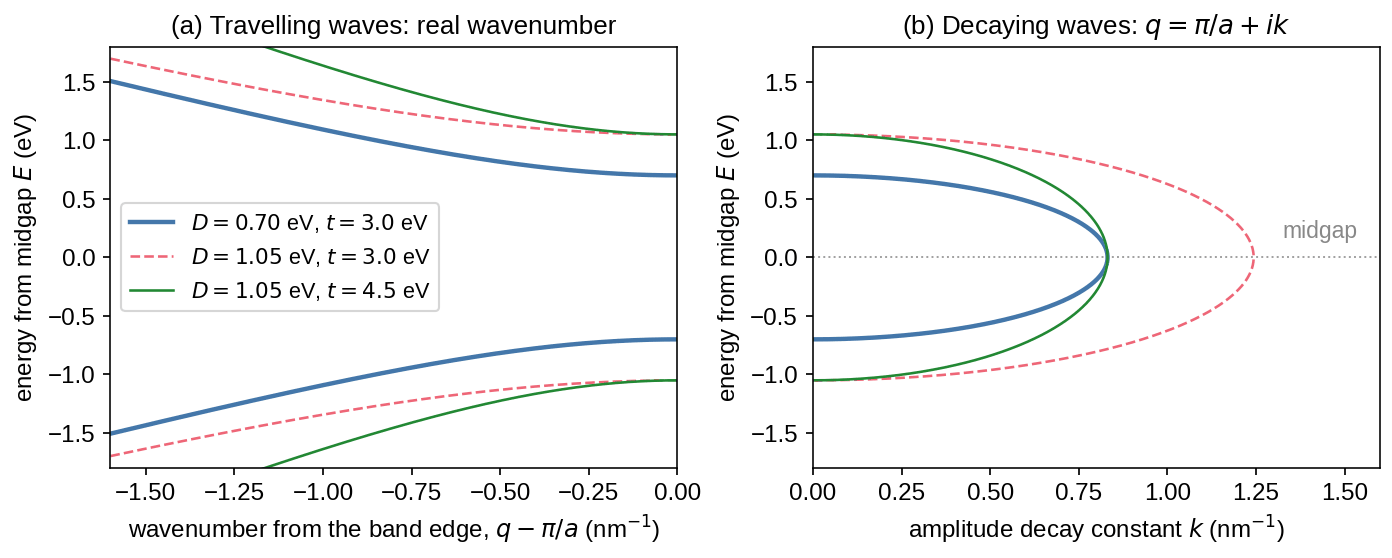

**Prediction: keep the blue chain's $D=0.70$ eV, but raise its hopping $t$ from 3.0 to 4.5 eV. The new loop in (b) will still close at $\pm0.70$ eV, but its tip will draw in to about $0.55\ \mathrm{nm^{-1}}$.**

The curves belong to a model chain with site energies alternating between $+D$ and $-D$, nearest-neighbour hopping $t$ and a fixed repeat length $a=0.28$ nm. Electron interactions are left out. The method solves one band equation twice, first for real wavenumbers, then for complex ones. With $p=q-\pi/a$,

$$E^2=D^2+4t^2\sin^2(pa/2).$$

Setting $p=ik$ turns the added hopping term into a subtracted one, $4t^2\sinh^2(ka/2)$. The loop's tip, at $E=0$, is where that term equals $D^2$. In panel (a), a hopping term of the same size lifts the band to $\sqrt2\,D$. Since $\sin$ and $\sinh$ nearly agree for the small arguments here, the travelling band already tells us how far the loop reaches.

Test this on blue: find where its upper band in (a) crosses 0.99 eV, drop the minus sign from the wavenumber, and compare with the blue tip in (b).

For the new chain, the green band supplies the hopping term, because it already has $t=4.5$ eV. We need the place where this term equals $(0.70\ \mathrm{eV})^2$. Green has $D=1.05$ eV, so its height there is

$$\sqrt{1.05^2+0.70^2}\ \mathrm{eV}=1.26\ \mathrm{eV}.$$

Green's upper band reaches that height near $p=-0.55\ \mathrm{nm^{-1}}$, which gives the predicted tip.

The two settings thus do different jobs: $D$ alone pins the loop's ends, while $t$ changes its reach without moving them. At midgap, the density decay length $1/(2k)$ should grow from 0.6 to about 0.9 nm, with the gap unchanged. A shift of the loop's ends, or a tip that stayed at blue's position, would contradict the prediction.